Dear colleague,

The first calculation below, of the voltage across a precessing domain wall, is **wrong**: one of its lines leaves out a factor, and the answer fails two checks.

## Model and conventions

In place of your (Ga,Mn)As wire I take a model ferromagnetic semiconductor wire along $x$, and all results belong to that model. Its carriers have spin 1/2, effective mass $m^*$, no spin–orbit coupling and charge $q=-e$, with $e>0$. For holes, $q=+e$, every voltage below changes sign. The Hamiltonian is

$$H=\frac{p^2}{2m^*}-J\,\boldsymbol\tau\cdot\mathbf m(x,t),$$

where $\boldsymbol\tau$ are the Pauli matrices, $J$ is an exchange energy of either sign, and $\mathbf m=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$ is the direction of the magnetisation. Channel $s=\pm1$ has spin projection $s\hbar/2$ along $\mathbf m$.

The 180° wall is rigid, with position $X(t)$ and fixed width $\Delta$:

$$\theta=2\arctan e^{(x-X)/\Delta},\qquad \phi=\phi(t).$$

Thus $\mathbf m$ turns from $+z$ on the left to $-z$ on the right. The premises are these.

- The spins follow $\mathbf m$ adiabatically: $\hbar|\dot\phi|$, $\hbar|\dot X|/\Delta$ and $\hbar v_F/\Delta$ are all much smaller than $|J|$, with $v_F$ the Fermi velocity.
- Each channel obeys a local Ohm's law, with uniform conductivity $\sigma_s$ and electrochemical potential $qU_s$. I write $\sigma=\sigma_++\sigma_-$ and $U=(\sigma_+U_++\sigma_-U_-)/\sigma$.
- The wall stays between two distant contacts, at which spin relaxation has made $U_+=U_-=U$.
- The circuit is open and quasistatic, so the total current density $j$ vanishes everywhere. The voltage is $V=U_{\rm right}-U_{\rm left}$.
- The carrier currents do not act back on the wall.

## The wrong attempt

**Force.** The local spin states are

$$\chi_+=\begin{pmatrix}\cos\frac\theta2\\ e^{i\phi}\sin\frac\theta2\end{pmatrix},\qquad \chi_-=\begin{pmatrix}-e^{-i\phi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

Their Berry connections, for $\mu=x,t$, are

$$a^s_\mu=i\chi_s^\dagger\partial_\mu\chi_s=-\frac s2(1-\cos\theta)\,\partial_\mu\phi .$$

Projecting the time-dependent Schrödinger equation on $\chi_s$ gives

$$H_s=\frac{(p-\hbar a_x^s)^2}{2m^*}-\hbar a_t^s-sJ+\frac{\hbar^2(\partial_x\mathbf m)^2}{8m^*}.\tag{1}$$

The last two terms are ordinary potentials, each with equal values at the two contacts, and I count them in $qU_s$. The connections act as a vector and a scalar potential and exert the force

$$f_s=\hbar(\partial_xa_t^s-\partial_ta_x^s)=s\,\frac\hbar2\,\mathbf m\cdot(\partial_t\mathbf m\times\partial_x\mathbf m).\tag{2}$$

The two channels therefore feel opposite effective electric fields $f_s/q$.

**Work.** In the wall $\partial_x\phi=0$, so the triple product equals $-\dot\phi\sin\theta\,\partial_x\theta$, and

$$\int f_s\,dx=-s\,\frac\hbar2\,\dot\phi\int_0^\pi\sin\theta\,d\theta=-s\hbar\dot\phi .\tag{3}$$

The width and the velocity of the wall have dropped out.

**Precession.** Apply a field $B>0$ along $z$ and take the energy density

$$A(\partial_x\mathbf m)^2-Km_z^2+\tfrac12MB_Km_y^2-MBm_z .$$

Here $A$ is the exchange stiffness, $K$ the easy-axis anisotropy, $M$ the magnetisation, $B_K$ the hard-axis field, and $\Delta=\sqrt{A/K}$. The Landau–Lifshitz–Gilbert equation reads

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\partial_t\mathbf m,$$

with $\gamma=g\mu_B/\hbar>0$, damping $\alpha$, and $\mathbf B_{\rm eff}$ equal to $-1/M$ times the functional derivative of the energy with respect to $\mathbf m$. Projecting it on $\partial_\phi\mathbf m$ and $\partial_x\mathbf m$ and integrating over $x$ gives

$$\dot\phi+\alpha\frac{\dot X}{\Delta}=\gamma B,\qquad \frac{\dot X}{\Delta}-\alpha\dot\phi=\frac{\gamma B_K}{2}\sin2\phi .$$

Eliminating $\dot X$ leaves

$$(1+\alpha^2)\,\dot\phi=\gamma\,(B-B_W\sin2\phi),$$

where $B_W=\alpha B_K/2$ is the Walker field. Below $B_W$ the angle comes to rest. Above it, $\phi$ advances by $\pi$ in the time

$$T=\frac{1+\alpha^2}{\gamma}\int_0^\pi\frac{d\phi}{B-B_W\sin2\phi}=\frac{\pi(1+\alpha^2)}{\gamma\sqrt{B^2-B_W^2}},$$

so the average over this period is

$$\langle\dot\phi\rangle=\frac\pi T=\frac{\gamma\sqrt{B^2-B_W^2}}{1+\alpha^2}.\tag{4}$$

**Adding the channels (wrong).** Both channels feel a force of the same magnitude and conduct in parallel, so the attempt adds their conductivities:

$$j=(\sigma_++\sigma_-)\left(\frac{f_+}{q}-\partial_xU\right).\qquad\text{(wrong)}\tag{5}$$

Setting $j=0$ and using (3) and (4) yields

$$V_{\rm wrong}=\frac{\hbar\dot\phi}{e},\qquad \langle V_{\rm wrong}\rangle=\frac{g\mu_B}{e}\,\frac{\sqrt{B^2-B_W^2}}{1+\alpha^2}.\qquad\text{(wrong)}\tag{6}$$

With an assumed $g$ of 2, and for $B\gg B_W$ and $\alpha\ll1$, this wrongly predicts 116 µV per tesla whatever the two conductivities are.

## The symptom

Equation (6) contains neither $\sigma_+$ nor $\sigma_-$. Make them equal. The opposite forces (2) then drive equal and opposite currents, which carry no net charge, so no voltage is needed to keep $j=0$. The answer must be zero, yet (6) keeps its full value.

A second check works for any conductivities. Replace $\mathbf m$ by $-\mathbf m$ and $J$ by $-J$ in the carrier Hamiltonian. This leaves $H$ unchanged and merely exchanges the names of the channels, so the voltage cannot change. But (2) is cubic in $\mathbf m$, so $f_+$ reverses, and with it the voltage that follows from (5). Your voltmeter would have to depend on which channel I call plus.

## The faulty line

The fault is in (5); equations (1) to (4) stand. Line (5) gives the force $f_+$ to both channels, although the minus channel feels $f_-=-f_+$. The conductivities add in the term with the potential gradient, but they subtract in the term with the Berry force. The line thus contains a spurious current density $2\sigma_-f_+/q$, which is nonzero under a precessing wall ($\dot\phi\neq0$) when the minus channel conducts ($\sigma_->0$).

## The mended derivation

Write Ohm's law for each channel before adding:

$$j_s=\sigma_s\left(\frac{s f_+}{q}-\partial_xU_s\right).$$

Because the conductivities are uniform, the sum is

$$j=\sigma\left(P\,\frac{f_+}{q}-\partial_xU\right),\qquad P=\frac{\sigma_+-\sigma_-}{\sigma_++\sigma_-}.\tag{7}$$

The missing factor is $P$, the spin polarisation of the conductivity. Equation (7) allows $U_+$ and $U_-$ to differ near the wall, since their weighted mean $U$ is all that enters.

Now set $j=0$, integrate between the contacts, and use (3) with $q=-e$:

$$\boxed{V=P\,\frac{\hbar\dot\phi}{e}}\tag{8}$$

Both checks are passed. Equal conductivities give $P=0$ and hence $V=0$. Exchanging the names of the channels reverses both $P$ and $f_+$ and leaves their product in (7) unchanged.

In steady motion below the Walker field, $\dot\phi=0$ and the voltage vanishes although the wall moves. Above it, (4) gives

$$\langle V\rangle=P\,\frac{g\mu_B}{e}\,\frac{\sqrt{B^2-B_W^2}}{1+\alpha^2}.\tag{9}$$

For $B\gg B_W$ and $\alpha\ll1$ this tends to $Pg\mu_BB/e$, which for the assumed $g$ is $P$ times 116 µV per tesla.

## The size of the error

For the model wire I assume a ratio $\sigma_+/\sigma_-$ of 4, a damping $\alpha$ of 0.02 and a hard-axis field $B_K$ of 100 mT. Then $P$ is 0.60 and the Walker field is 1.0 mT. Equations (6) and (9) give these mean voltages:

| $B$ (mT) | Wrong, (6) (µV) | Correct, (9) (µV) | Excess (µV) |
|---|---|---|---|
| 2 | 0.200 | 0.120 | 0.080 |
| 5 | 0.567 | 0.340 | 0.227 |
| 20 | 2.312 | 1.387 | 0.925 |

The wrong voltage is $1/P$ times the correct one, here a factor of 1.67. The relative excess,

$$\frac{\langle V_{\rm wrong}\rangle-\langle V\rangle}{\langle V\rangle}=\frac{1-P}{P}=\frac{2\sigma_-}{\sigma_+-\sigma_-},$$

is 66.7 % at every field above $B_W$. The high-field slope of (9) is 69.4 µV per tesla, against 116 µV per tesla from (6).

The mean voltage in a field of 20 mT is plotted against $\sigma_+/\sigma_-$, with $\alpha$ held at 0.02 and $B_K$ at 100 mT. The wrong result (6) stays at 2.312 µV for every ratio, while the correct result (9) passes both checks: it vanishes for equal conductivities and is odd under $\sigma_+\leftrightarrow\sigma_-$, which compensates the reversal of $f_+$ when the channels are renamed. The two approach each other only for $\sigma_+\gg\sigma_-$, where the minus channel hardly conducts.

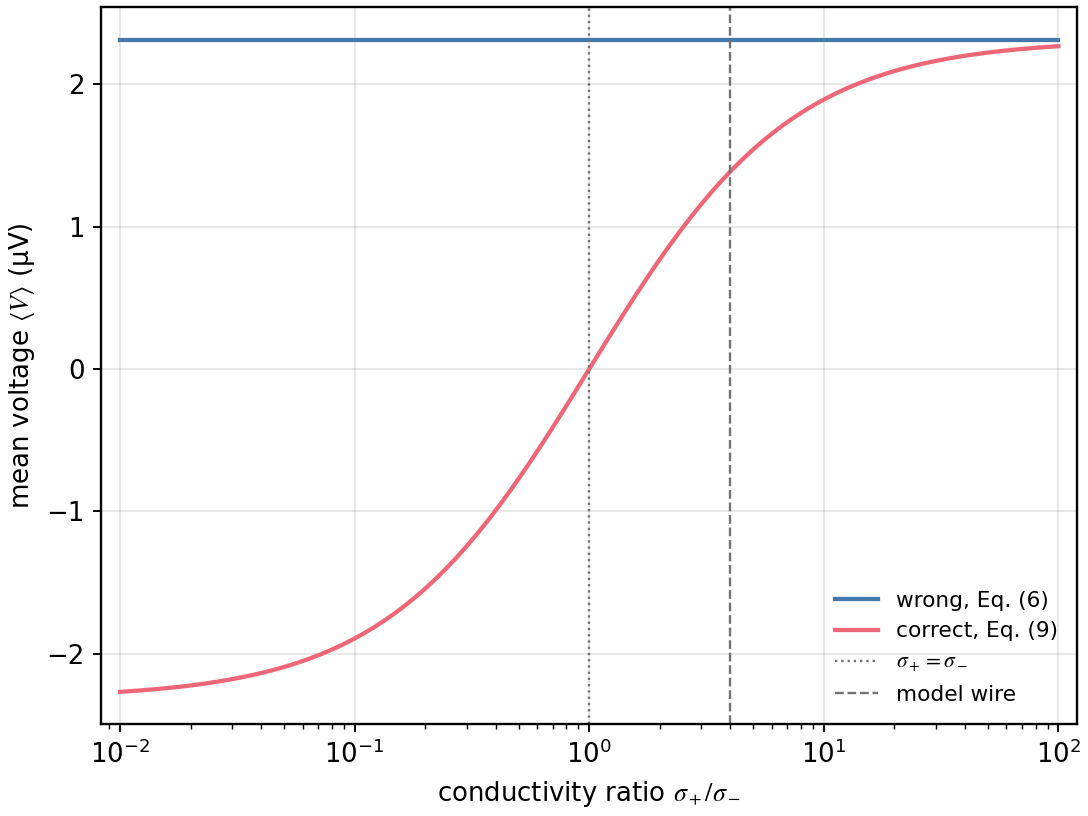

Since the two formulas have the same dependence on $B$, a good fit to a field sweep cannot tell them apart. Fitting (6) to the voltages of this model wire, with $\alpha$ and $B_W$ known, would return an apparent $g$ of 1.2 instead of 2. The slope fixes the combination $Pg/(1+\alpha^2)$, so you need $g$ and $\alpha$ independently to extract $P$ from it.

With best wishes